\section*{Equilibrium limit of hydrogen transfer across the gate oxide}

Hydrogen bound near the gate of a transistor can cross the oxide and bind near the channel. The areal density $X$ transferred in equilibrium follows from counting site occupations and from the energy cost $\Delta E$ of moving one atom:
\begin{equation}
X\,(N_g-H+X)=K\,(H-X)(N_c-X),\qquad K=e^{-\Delta E/kT}.
\label{eq:mass}
\end{equation}
Here $N_g$ and $N_c$ are the areal densities of gate-side and channel-side sites, and $H$ is the areal density of hydrogen.

\subsection*{Premises}

\begin{enumerate}
\item Each site holds at most one hydrogen atom. Initially all the hydrogen is on gate-side sites and all channel-side sites are empty, so $0<H\le N_g$ and $N_c>0$.
\item Hydrogen is conserved, and the mobile population in the oxide is neglected. Every atom is therefore on one of the two kinds of site.
\item Sites of one kind are equivalent, and bound atoms do not interact. Filling an empty site changes the internal partition function by the same factor on both sides, so $K$ has no prefactor.
\item Bound hydrogen is a proton, and its electron resides in the nearer electrode. Hydrogen crosses the oxide as a neutral atom, taking an electron from the gate and giving one to the channel. No other route connects the two kinds of site.
\item The oxide field is uniform and prescribed; the field of the transferred charge is not included. In each electrode the Fermi level keeps a fixed distance from the electron energy $-q\varphi$ at the oxide boundary, where $\varphi$ is the electrostatic potential and $q>0$ the elementary charge.
\item The temperature $T$ is uniform, and exchange continues until the occupations are in equilibrium.
\end{enumerate}

\subsection*{The energy cost and its dependence on bias}

Let $\varphi_G$ and $\varphi_C$ be the potentials at the gate and channel boundaries of an oxide of thickness $t$. Define
\begin{equation}
U=\varphi_C-\varphi_G,\qquad F=U/t .
\end{equation}
With this convention $U>0$ means that the gate boundary is negative relative to the channel boundary. The gate-side sites lie a distance $s_g$ from the gate, and the channel-side sites a distance $s_c$ from the channel. Their potentials are
\begin{equation}
\varphi_g=\varphi_G+Fs_g,\qquad \varphi_c=\varphi_C-Fs_c .
\end{equation}

The energy of a bound atom has a proton part, which contains $+q\varphi$ at the site, and an electron part, which contains $-q\varphi$ at the electrode boundary. All contributions independent of bias are collected in constants $a_g$ and $a_c$:
\begin{align}
E_g&=a_g+q(\varphi_g-\varphi_G)=a_g+qFs_g,\\
E_c&=a_c+q(\varphi_c-\varphi_C)=a_c-qFs_c .
\end{align}
The cost of transfer is the difference $E_c-E_g$. With $\Delta E_0=a_c-a_g$,
\begin{equation}
\Delta E=\Delta E_0-qF(s_g+s_c).
\label{eq:cost}
\end{equation}
A negative gate thus lowers the cost. The thickness enters through $F=U/t$ alone: the full oxide voltage does not appear, because the atom is neutral while it crosses.

\subsection*{Counting the configurations}

Take a patch of area $A$ with $n_g=AN_g$ gate-side sites, $n_c=AN_c$ channel-side sites and $h=AH$ atoms. If $x$ atoms have been transferred, $h-x$ remain on the gate side. The atoms can be placed in $\binom{n_g}{h-x}\binom{n_c}{x}$ ways, and each placement costs $x\,\Delta E$ relative to $x=0$. The Boltzmann probability of $x$ is therefore
\begin{equation}
P(x)\propto\binom{n_g}{h-x}\binom{n_c}{x}K^x .
\end{equation}

One more transfer changes the two binomials by the factors
\begin{equation}
\frac{\binom{n_g}{h-x-1}}{\binom{n_g}{h-x}}=\frac{h-x}{n_g-h+x+1},
\qquad
\frac{\binom{n_c}{x+1}}{\binom{n_c}{x}}=\frac{n_c-x}{x+1}.
\end{equation}
Hence
\begin{equation}
\frac{P(x+1)}{P(x)}=K\,\frac{(h-x)(n_c-x)}{(n_g-h+x+1)(x+1)} .
\label{eq:ratio}
\end{equation}

\subsection*{The limit of a large area}

Set $x=A\xi$ and let $A$ grow at fixed $\xi>0$. The terms $+1$ in the denominator drop out, and the ratio tends to
\begin{equation}
r(\xi)=K\,\frac{(H-\xi)(N_c-\xi)}{\xi\,(N_g-H+\xi)} .
\end{equation}
Between $\xi=0$ and $\xi=\min(H,N_c)$ the numerator falls and the denominator rises. So $r$ decreases strictly from infinity to zero and equals 1 at one point, $\xi=X$.

The probability concentrates there. Choose a small $\delta>0$. For $\xi\ge X+\delta$ the ratio \eqref{eq:ratio} is at most $\rho=r(X+\delta)<1$. Reaching $\xi=X+2\delta$ takes at least $A\delta-1$ further steps, so the total probability beyond that point is at most $\rho^{A\delta-1}/(1-\rho)$, which vanishes as $A\to\infty$. Below $X-\delta$ the ratio exceeds a bound larger than 1 for large $A$, and the same argument applied downwards removes the lower tail. The transferred density therefore equals $X$ in the limit, and $r(X)=1$ is equation \eqref{eq:mass}.

\subsection*{Solving for the transferred density}

Expanding \eqref{eq:mass} and collecting powers of $X$ gives
\begin{equation}
f(X)=(1-K)X^2+BX-KHN_c=0,\qquad B=N_g-H+K(H+N_c).
\label{eq:quad}
\end{equation}
The physical root lies between 0 and $\min(H,N_c)$. There
\begin{equation}
f'(X)=N_g-H+2X+K\left[(H-X)+(N_c-X)\right]>0 .
\end{equation}
At a root of a quadratic, $f'(X)^2$ equals the discriminant
\begin{equation}
D=B^2+4(1-K)KHN_c .
\end{equation}
The positive slope selects the sign $2(1-K)X+B=+\sqrt D$. For $K\ne1$ this gives $X=(\sqrt D-B)/[2(1-K)]$. Multiplying numerator and denominator by $\sqrt D+B$ cancels the factor $1-K$:
\begin{equation}
\boxed{\,X=\frac{2KHN_c}{B+\sqrt{B^2+4(1-K)KHN_c}}\,}
\label{eq:result}
\end{equation}
For $K=1$, equation \eqref{eq:quad} is linear and gives $X=HN_c/(N_g+N_c)$, which \eqref{eq:result} reproduces.

\subsection*{What the result says}

\paragraph{Direction of change.} Differentiating \eqref{eq:mass} with respect to $K$ and using $f'(X)=\sqrt D$ yields
\begin{equation}
\frac{dX}{dK}=\frac{(H-X)(N_c-X)}{\sqrt D}>0 .
\end{equation}
By \eqref{eq:cost}, a more negative gate raises $K$ and hence the limit $X$. Barrier heights are absent from $P(x)$, so they do not affect this limit.

\paragraph{Strong drive.} For $K\to\infty$, $B/K\to H+N_c$ and $\sqrt D/K\to|H-N_c|$. Then $X\to\min(H,N_c)$: transfer ends when the hydrogen or the empty channel-side sites run out.

\paragraph{Weak drive.} For $K\to0$ the result depends on whether the gate side has empty sites at the start:
\begin{equation}
X\to\frac{KHN_c}{N_g-H}\quad(H<N_g),\qquad
X\to\sqrt{KHN_c}\quad(H=N_g).
\end{equation}
In the first case $B\to N_g-H$ and $\sqrt D\to N_g-H$. In the second, $B$ is of order $K$, while $\sqrt D\to2\sqrt{KHN_c}$ is of order $\sqrt K$. At fixed $\Delta E$, the limiting density then carries the Boltzmann factor of $\Delta E/2$, because each transfer also creates the gate-side vacancy needed for the return.

\subsection*{Illustration: a thick SiO$_2$ power device at 200 $^\circ$C}

Consider a model device with an oxide 100 nm thick and a voltage $U$ of 40 V, the gate being negative. The field is 0.400 V/nm. With the zero of the Celsius scale at 273.15 K, the temperature is 473.15 K, so $kT$ is 40.8 meV.

The site parameters are assumed:
\begin{itemize}
\item $N_g$: 5 × 10¹¹ cm$^{-2}$; $N_c$: 5 × 10¹¹ cm$^{-2}$; $H$: 4 × 10¹¹ cm$^{-2}$.
\item $s_g$: 0.5 nm; $s_c$: 0.5 nm.
\item $\Delta E_0$: 0.5 eV.
\end{itemize}

Equation \eqref{eq:cost} gives a transfer cost of 0.100 eV, and hence $K$ is 0.0861. The coefficient $B$ is 1.77 × 10¹¹ cm$^{-2}$ and $\sqrt D$ is 3.07 × 10¹¹ cm$^{-2}$. From \eqref{eq:result}, the equilibrium limit is
\begin{center}
$X$ = 7.10 × 10¹⁰ cm$^{-2}$,
\end{center}
or 17.8 percent of the hydrogen in the model.

At zero oxide field and the same temperature, $K$ is 4.72 × 10⁻⁶ and the limit is 9.44 × 10⁶ cm$^{-2}$. The negative gate thus raises the equilibrium limit by a factor of 7520.

The passage from weak to strong drive is illustrated by plotting the limit \eqref{eq:result} against $U$, for the model's $H$ of 4 × 10¹¹ cm$^{-2}$ and for a gate side that is full at the start, $H=N_g$. The temperature of 200 $^\circ$C, the oxide thickness of 100 nm and the other site parameters are held fixed. At low voltage the curve for $H=N_g$ lies far higher and rises about half as steeply on the logarithmic scale, while at high voltage both curves level off as the hydrogen runs out.

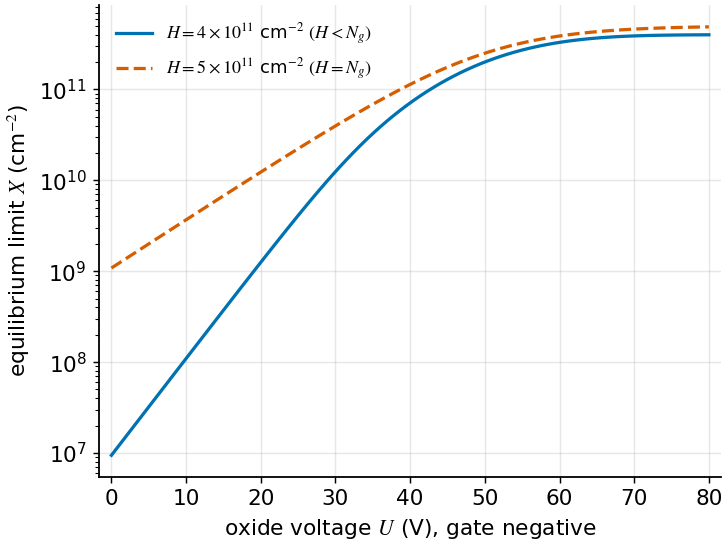

